# Number and symmetry of Stark levels and of crystal-field parameters

The point group of a lattice site fixes the symmetry types of the Stark levels into which a multiplet of an $f^n$ ion splits, an upper bound on their number, and the number of real parameters in the crystal field.

## Premises and conventions

1. **Ion.** Outside closed shells there are $n$ electrons, $1\le n\le 13$, in an $f$ shell ($l=3$) with one normalised radial function $u(r)$. The free-ion Hamiltonian is invariant under rotations, inversion and time reversal. The level considered is a single multiplet of $2J+1$ states $|JM\rangle$ with parity $P=(-1)^{ln}=(-1)^n$. $J$ is an integer for even $n$ and a half-integer for odd $n$.
2. **Field.** The surroundings act through a static, real, spin-independent potential $V=\sum_i v(\mathbf r_i)$, invariant under the finite point group $G$ of the site. There is no magnetic field.
3. **Order.** $V$ is treated in first order. The Stark levels are the distinct eigenvalues of its matrix within the multiplet.
4. **Operations.** A rotation by $\alpha$ about the unit vector $\mathbf e$ is $R=\exp(-i\alpha\,\mathbf e\cdot\mathbf J)$, with $\mathbf J$ in units of $\hbar$. Each element $g$ of $G$ is either $R$ or $\mathcal IR$, where $\mathcal I$ is the inversion. We call $R$ the rotation part of $g$ and $\alpha_g$ its angle; a mirror has $\alpha_g=\pi$.
5. **Double group.** The symbol $\mathcal G$ means $G$ for even $n$. For odd $n$ it means the double group, which contains each operation twice, with angles $\alpha$ and $\alpha+2\pi$. The orders are $|G|$ and $|\mathcal G|$.
6. **Phases.** $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ with Condon–Shortley phases, so that $(C^k_q)^*=(-1)^qC^k_{-q}$.

## Statement

**A. Symmetry of the levels.** The multiplet has the character

$$\chi(g)=\eta_g\,\chi_J(\alpha_g),\qquad \chi_J(\alpha)=\frac{\sin[(J+\tfrac12)\alpha]}{\sin(\alpha/2)},\tag{1}$$

where $\eta_g=1$ for a rotation and $\eta_g=P$ for an improper operation. The irreducible representation $\Gamma$ of $\mathcal G$, with character $\chi_\Gamma$, occurs among the Stark states

$$a_\Gamma=\frac1{|\mathcal G|}\sum_{g\in\mathcal G}\chi_\Gamma(g)^*\,\chi(g)\tag{2}$$

times.

**B. Number of levels.** Let $\varepsilon=(-1)^n$, and let $\nu_\Gamma=|\mathcal G|^{-1}\sum_g\chi_\Gamma(g^2)$ be the Frobenius–Schur indicator, which is $1$, $0$ or $-1$. The number $N_S$ of Stark levels obeys

$$N_S\le\sum_{\nu_\Gamma=\varepsilon}a_\Gamma+\frac12\sum_{\nu_\Gamma\ne\varepsilon}a_\Gamma .\tag{3}$$

For any site,

$$N_S\le 2J+1\quad(n\text{ even}),\qquad N_S\le J+\tfrac12\quad(n\text{ odd}).\tag{4}$$

For odd $n$ every level has even degeneracy, and equality in (4) means that all levels are Kramers doublets.

**C. Number of parameters.** Within the configuration, and apart from a constant,

$$V=\sum_{k=2,4,6}\ \sum_{q=-k}^{k}B^k_q\sum_iC^k_q(\hat{\mathbf r}_i),\qquad B^k_{-q}=(-1)^q(B^k_q)^*.\tag{5}$$

In a fixed frame, the number of independent real parameters of rank $k$ is the number of totally symmetric components of that rank:

$$N_k=\frac1{|G|}\sum_{g\in G}\chi_k(\alpha_g),\qquad N_B=N_2+N_4+N_6 .\tag{6}$$

It is determined by the group $G_R$ of rotation parts. For the 32 crystallographic point groups the counts are:

| $G_R$ | Site groups $G$ | $N_2$ | $N_4$ | $N_6$ | $N_B$ |
|---|---|---|---|---|---|
| $C_1$ | $C_1$, $C_i$ | 5 | 9 | 13 | 27 |
| $C_2$ | $C_2$, $C_s$, $C_{2h}$ | 3 | 5 | 7 | 15 |
| $D_2$ | $D_2$, $C_{2v}$, $D_{2h}$ | 2 | 3 | 4 | 9 |
| $C_3$ | $C_3$, $S_6$ | 1 | 3 | 5 | 9 |
| $D_3$ | $D_3$, $C_{3v}$, $D_{3d}$ | 1 | 2 | 3 | 6 |
| $C_4$ | $C_4$, $S_4$, $C_{4h}$ | 1 | 3 | 3 | 7 |
| $D_4$ | $D_4$, $C_{4v}$, $D_{2d}$, $D_{4h}$ | 1 | 2 | 2 | 5 |
| $C_6$ | $C_6$, $C_{3h}$, $C_{6h}$ | 1 | 1 | 3 | 5 |
| $D_6$ | $D_6$, $C_{6v}$, $D_{3h}$, $D_{6h}$ | 1 | 1 | 2 | 4 |
| $T$ | $T$, $T_h$ | 0 | 1 | 2 | 3 |
| $O$ | $O$, $T_d$, $O_h$ | 0 | 1 | 1 | 2 |

## Proof of A

**Step 1: the character.** A trace does not depend on the basis, so we may quantise along the rotation axis. Then $R$ is diagonal and $\chi_J(\alpha)=\sum_{M=-J}^{J}e^{-iM\alpha}$. Multiplication by $e^{i\alpha/2}-e^{-i\alpha/2}$ makes the sum telescope:

$$2i\sin\frac\alpha2\;\chi_J(\alpha)=\sum_M\left[e^{-i(M-1/2)\alpha}-e^{-i(M+1/2)\alpha}\right]=2i\sin[(J+\tfrac12)\alpha].$$

Where $\sin(\alpha/2)=0$ the quotient is read as a limit, so $\chi_J(0)=2J+1$. Inversion multiplies every state of the multiplet by $P$, which gives the factor $\eta_g$ in (1).

A rotation by $2\pi$ multiplies each state by $e^{-2\pi iM}=(-1)^{2J}$. For odd $n$ the angles $\alpha$ and $\alpha+2\pi$ therefore give operators of opposite sign, and the multiplet carries a representation of the double group.

**Step 2: the reduction.** A unitary representation of a finite group is a direct sum of irreducible ones, so $\chi=\sum_\Gamma a_\Gamma\chi_\Gamma$. Multiplying by $\chi_\Gamma^*$, summing over the group and using the orthogonality relation $\sum_g\chi_\Gamma^*\chi_{\Gamma'}=|\mathcal G|\,\delta_{\Gamma\Gamma'}$ gives (2).

$V$ commutes with every element of $\mathcal G$. By Schur's lemma it does not connect inequivalent representations, and between two copies of the same $\Gamma$, written in matching bases, it is a multiple of the unit matrix. Hence

$$V=\bigoplus_\Gamma V_\Gamma\otimes 1_{d_\Gamma},$$

where $d_\Gamma$ is the dimension of $\Gamma$ and $V_\Gamma$ is a Hermitian matrix of order $a_\Gamma$. Each of the $a_\Gamma$ eigenvectors of $V_\Gamma$ gives $d_\Gamma$ states of equal energy that transform as $\Gamma$. This proves A.

## Proof of B

**Step 3: Kramers degeneracy.** Time reversal is the antiunitary operator $\Theta=\prod_j(-i\sigma_{y,j})\,K$, with $K$ complex conjugation and $\sigma_{y,j}$ the Pauli matrix of electron $j$. Each factor $-i\sigma_y$ is real and has square $-1$, so $\Theta^2=\varepsilon$. By premise 1, $\Theta$ maps the multiplet onto itself. It commutes with $V$ because $v$ is real and spin-independent. It reverses both $\mathbf J$ and $i$, so it commutes with the rotations, and it commutes with the inversion. Each eigenspace of $V$ is thus invariant under $\mathcal G$ and under $\Theta$.

Antiunitarity means $\langle\Theta\phi|\Theta\psi\rangle=\langle\psi|\phi\rangle$. For odd $n$, put $\phi=\Theta\psi$:

$$\langle\psi|\Theta\psi\rangle=\langle\Theta^2\psi|\Theta\psi\rangle=-\langle\psi|\Theta\psi\rangle=0 .$$

An eigenstate $\psi$ and its partner $\Theta\psi$ are therefore orthogonal and have the same energy. The part of the eigenspace orthogonal to both is again invariant under $\Theta$, and the argument can be repeated until the eigenspace is used up. Its dimension is even, so the $2J+1$ states form at most $J+\frac12$ levels. For even $n$ the number of levels cannot exceed the number of states. This proves (4).

**Step 4: pairing of representations.** Let $w$ be an irreducible subspace of type $\Gamma$ in one eigenspace, with unitary matrices $D(g)$. Since $\Theta$ is antilinear and commutes with $g$, the subspace $\Theta w$ carries the matrices $D(g)^*$. It belongs to the same energy and has the same indicator. The intersection of $w$ and $\Theta w$ is invariant under $\mathcal G$, so by irreducibility it is either zero or all of $w$.

Suppose $\Theta w=w$. In an orthonormal basis of $w$, $\Theta$ then acts as complex conjugation followed by a unitary matrix $U$. The relations $g\Theta=\Theta g$ and $\Theta^2=\varepsilon$ become

$$D(g)\,U=U\,D(g)^*,\qquad UU^*=\varepsilon .$$

By unitarity the second is equivalent to $U^{\mathsf T}=\varepsilon U$. The Frobenius–Schur theorem states that for an irreducible representation of a finite group the first has no unitary solution if $\nu_\Gamma=0$, and that otherwise its solutions obey $U^{\mathsf T}=\nu_\Gamma U$. Thus $\Theta w=w$ requires $\nu_\Gamma=\varepsilon$. If $\nu_\Gamma\ne\varepsilon$, then $w$ and $\Theta w$ are two independent irreducible subspaces in the same level.

Give each irreducible copy the weight 1 if $\nu_\Gamma=\varepsilon$ and the weight $\frac12$ otherwise. Every level then has a weight of at least 1. The number of levels cannot exceed the total weight, which is the right side of (3).

The bound (3) can be lower than (4). For $J=\frac32$ in the group $O$, equation (1) gives $|\chi|=4$ for the identity, $1$ for the eight threefold rotations and $0$ for the rest. The mean of $|\chi|^2$ equals $\sum_\Gamma a_\Gamma^2$ and is $(16+8)/24=1$. The multiplet is therefore irreducible and remains one quartet.

## Proof of C

**Step 5: the ranks.** Expand the potential as $v(\mathbf r)=\sum_{kq}v_{kq}(r)\,C^k_q(\hat{\mathbf r})$ and define

$$B^k_q=\int_0^\infty u(r)^2\,v_{kq}(r)\,r^2\,dr .$$

Since $v$ is real, premise 6 gives $B^k_{-q}=(-1)^q(B^k_q)^*$. Rank $k$ therefore has one real coefficient $B^k_0$ and $k$ complex ones, or $2k+1$ real parameters.

$V$ is a sum of one-electron operators, so its matrix in $f^n$ is built from one-electron elements, and the closed shells add a constant. The angular factor of each element is the Gaunt integral, written with $3j$ symbols:

$$\langle 3m|C^k_q|3m'\rangle=7(-1)^m\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}\begin{pmatrix}3&k&3\\-m&q&m'\end{pmatrix}.\tag{7}$$

Under inversion the integrand acquires the factor $(-1)^{3+k+3}$, so the integral vanishes for odd $k$, whether or not the site has a centre of inversion. The triangle rule makes it vanish for $k>6$. The term $k=0$ shifts all states equally. The ranks 2, 4 and 6 remain, which proves (5).

The orthogonality of the $3j$ symbols, applied to (7), gives the following trace over the seven orbitals:

$$\operatorname{Tr}\left[(C^k_q)^\dagger C^{k'}_{q'}\right]=\frac{49}{2k+1}\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^2\delta_{kk'}\,\delta_{qq'}.\tag{8}$$

The squared symbol is $\frac4{105}$, $\frac2{77}$ and $\frac{100}{3003}$ for $k=2,4,6$. The matrices are thus nonzero and mutually orthogonal, and different sets of $B^k_q$ give different operators in the $f$ shell. Without symmetry there are $5+9+13=27$ real parameters.

**Step 6: the invariant components.** Rotations and inversion leave $r$ unchanged and do not mix ranks. Invariance of $v$ therefore makes each real function $\sum_qB^k_qC^k_q$ invariant under $G$. Conversely, each such invariant function, multiplied by a radial factor, is an admissible potential.

The real harmonics of rank $k$ span a real space of dimension $2k+1$, on which $g$ acts by a real matrix $D^k(g)$. For even $k$ the inversion acts as the identity, so by Step 1 the trace of $D^k(g)$ is $\chi_k(\alpha_g)$, for proper and improper operations alike. Form the average

$$\Pi=\frac1{|G|}\sum_{g\in G}D^k(g).$$

Multiplication by a group element permutes the terms, so $D^k(g)\Pi=\Pi$: every image of $\Pi$ is invariant. An invariant function is left unchanged by $\Pi$. Hence $\Pi$ is a projector onto the invariant functions, and their number is its trace, which is (6). The map from $g$ to its rotation part is a homomorphism and reaches each element of $G_R$ equally often. The average over $G$ thus equals the average over $G_R$.

**Step 7: evaluation.** For $G_R=C_p$ with $z$ along the axis, a rotation by $\alpha$ multiplies $C^k_q$ by $e^{-iq\alpha}$. The average over $\alpha=2\pi s/p$, $s=0,\dots,p-1$, is 1 if $q$ is a multiple of $p$ and 0 otherwise. Counting these $q$ between $-k$ and $k$ gives

$$N_k(C_p)=2\lfloor k/p\rfloor+1,$$

where $\lfloor\cdot\rfloor$ is the integer part. The group $D_p$ adds $p$ twofold rotations, each with $\chi_k(\pi)=(-1)^k=1$, so

$$N_k(D_p)=\frac{p\,N_k(C_p)+p}{2p}=\lfloor k/p\rfloor+1 .$$

Take $y$ along one of the added twofold axes. The rotation about it sends the polar angles $(\theta,\varphi)$ to $(\pi-\theta,\pi-\varphi)$ and turns $C^k_q$ into $(-1)^k(C^k_q)^*$. Invariance then makes all $B^k_q$ real. In this frame the five parameters of $D_{2d}$ are $B^2_0$, $B^4_0$, $B^4_4$, $B^6_0$ and $B^6_4$.

For the cubic groups we sum over the rotations, using $\chi_k(2\pi-\alpha)=\chi_k(\alpha)$:

$$N_k(T)=\tfrac1{12}\left[\chi_k(0)+3\chi_k(\pi)+8\chi_k(2\pi/3)\right],$$

$$N_k(O)=\tfrac1{24}\left[\chi_k(0)+9\chi_k(\pi)+8\chi_k(2\pi/3)+6\chi_k(\pi/2)\right].$$

For $k=2,4,6$, equation (1) gives $\chi_k(0)=5,9,13$, $\chi_k(2\pi/3)=-1,0,1$ and $\chi_k(\pi/2)=-1,1,-1$. The counts are $0,1,2$ for $T$ and $0,1,1$ for $O$. This completes the table.

**Step 8: freedom of the axes.** A rigid rotation of the field is a unitary transformation within the multiplet and leaves the energies unchanged. A rotation by $\beta$ about $z$ makes the replacement

$$B^k_q\to B^k_q\,e^{-iq\beta}.\tag{9}$$

For $G_R=C_p$ with $p=2,3,4,6$ this preserves the form of $V$, and $\beta$ can be chosen to make one coefficient with $q\ne0$ real. The energies then depend on at most $N_B-1$ parameters. For $G_R=C_1$ the rank-2 part is a real quadratic form in the direction cosines. Turning it to principal axes removes its three mixed terms, so the energies depend on at most 24 of the 27 parameters.

## Illustration: Ho³⁺ ⁵I₈ at the S₄ site of LiYF₄

We take the configuration $4f^{10}$, the multiplet $J=8$ and the site group $S_4$ as given. Then $P=\varepsilon=1$ and $\mathcal G=G$.

**Levels.** The group consists of the powers $g^s$, $s=0,1,2,3$, of $g=\mathcal IR_z(\pi/2)$. Equation (1) gives the characters $17,1,1,1$. The four irreducible representations are one-dimensional, with $\chi_\mu(g^s)=e^{-i\pi\mu s/2}$ and $\mu=0,1,2,3$. Equation (2) gives

$$a_\mu=\frac14\left[17+\sum_{s=1}^3e^{i\pi\mu s/2}\right]=4+\delta_{\mu0}.$$

Since $g|JM\rangle=e^{-i\pi M/2}|JM\rangle$, a state belongs to the representation with $\mu\equiv M$ modulo 4. The indicator $\nu_\mu=\frac14\sum_se^{-i\pi\mu s}$ is 1 for even $\mu$ and 0 for odd $\mu$. The conjugate representations $\mu=1$ and $\mu=3$ therefore pair into doublets, labelled E.

| Label | $\mu$ | Values of $M$ | $a_\mu$ |
|---|---|---|---|
| A | 0 | $8,4,0,-4,-8$ | 5 |
| B | 2 | $6,2,-2,-6$ | 4 |
| E | 1 | $5,1,-3,-7$ | 4 |
| E | 3 | $7,3,-1,-5$ | 4 |

Equation (3) allows at most $5+4+\frac12(4+4)=13$ levels: nine singlets and four doublets, $5\mathrm A+4\mathrm B+4\mathrm E$. The doublets follow from time reversal together with the site symmetry, although $n$ is even.

**Parameters.** Here $G_R=C_4$, so $q=0,\pm4$. The seven real parameters are $B^2_0$, $B^4_0$, $B^6_0$ and the real and imaginary parts of $B^4_4$ and $B^6_4$.

**Matrix.** To obtain energies we assume a model ion in pure $LS$ coupling, with $L=6$ and $S=2$. By the Wigner–Eckart theorem, all tensor operators of rank $k$ are proportional to one another within the multiplet:

$$\sum_iC^k_q(\hat{\mathbf r}_i)=t_k\,T^k_q .$$

The operator $J_+^k$ commutes with $J_+$ and raises $M$ by $k$, so it is the top component of such a tensor. We therefore define

$$T^k_k\propto J_+^k,\qquad T^k_{q-1}=\frac{[J_-,T^k_q]}{\sqrt{(k+q)(k-q+1)}},\qquad\langle JJ|T^k_0|JJ\rangle=1,$$

with $\langle J,M+1|J_+|JM\rangle=\sqrt{(J-M)(J+M+1)}$ and $J_-=J_+^\dagger$. The last of the three conditions fixes the constant in the first.

With this normalisation $t_k$ is the expectation value of $\sum_iC^k_0$ in the state $M=8$. That state has $M_L=6$ and $M_S=2$. It is a single determinant, with all seven spin-up orbitals filled and the spin-down orbitals $m=3,2,1$ filled. Write $c_k(m)=\langle3m|C^k_0|3m\rangle$. Equation (8) with $k'=0$ shows that the sum of $c_k(m)$ over all $m$ vanishes, so the spin-up electrons contribute nothing. Equation (7) gives $c_k(-m)=c_k(m)$, and hence

$$t_k=c_k(1)+c_k(2)+c_k(3)=-\frac12c_k(0)=-\frac72\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^2 .$$

Thus $t_2=-\frac2{15}$, $t_4=-\frac1{11}$ and $t_6=-\frac{50}{429}$, and the matrix to be diagonalised is

$$V=\sum_{k=2,4,6}t_kB^k_0\,T^k_0+\sum_{k=4,6}t_k\left[B^k_4\,T^k_4+(B^k_4)^*(T^k_4)^\dagger\right].\tag{10}$$

Each $T^k_0$ is a commutator and each $T^k_4$ has no diagonal elements. The trace of (10) is therefore zero, and energies are counted from the centre of gravity of the multiplet.

**Numbers.** Energies are expressed as wavenumbers. The following parameters are assumed, so the resulting energies are the model's and not those of the real crystal.

| Parameter | Real part (cm⁻¹) | Imaginary part (cm⁻¹) |
|---|---|---|
| $B^2_0$ | 400 | 0 |
| $B^4_0$ | −600 | 0 |
| $B^6_0$ | −50 | 0 |
| $B^4_4$ | 800 | 200 |
| $B^6_4$ | 500 | 300 |

The matrix (10) separates into one block of order 5 and three of order 4. The blocks $\mu=1$ and $\mu=3$ have the same eigenvalues, listed once under E.

| Order within the block | A (cm⁻¹) | B (cm⁻¹) | E (cm⁻¹) |
|---|---|---|---|
| 1 | -114.0 | -154.9 | -160.8 |
| 2 | -104.0 | -137.5 | -89.3 |
| 3 | 47.7 | 110.0 | 101.3 |
| 4 | 103.7 | 149.0 | 134.2 |
| 5 | 129.0 | – | – |

The levels span 309.9 cm⁻¹, and the smallest separation between two of them is 2.3 cm⁻¹. All 13 are distinct, so the model reaches the bound (3).

Finally, apply (9) with $\beta=\frac14\arg B^4_4$, which is 3.51°. The coefficient $B^4_4$ becomes real and equal to 824.6 cm⁻¹, while $B^6_4$ acquires the real part 557.8 cm⁻¹ and the imaginary part 169.8 cm⁻¹. Diagonalising (10) with these six real parameters returns the same 13 levels as the original seven.

A rigid rotation of the whole field is compared in the figure with a rotation of its rank-6 part alone: the lowest A and E levels are plotted against $\beta$, with (9) applied to both $B^4_4$ and $B^6_4$ or only to $B^6_4$, starting from the assumed parameters and keeping their moduli and all $B^k_0$ fixed. The rigid rotation leaves the energies constant, whereas turning $B^6_4$ alone shifts them, with a period of a quarter turn. The common phase of the two coefficients thus reflects only the choice of axes, while their relative phase is one of the six parameters on which the levels depend.

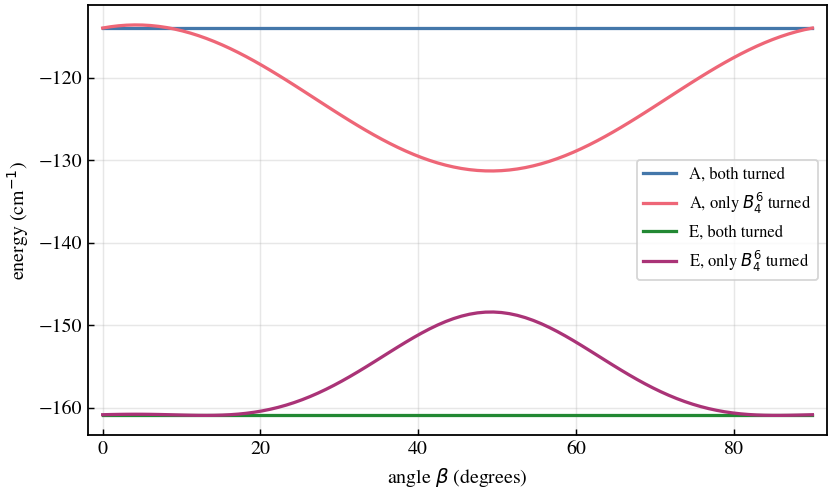

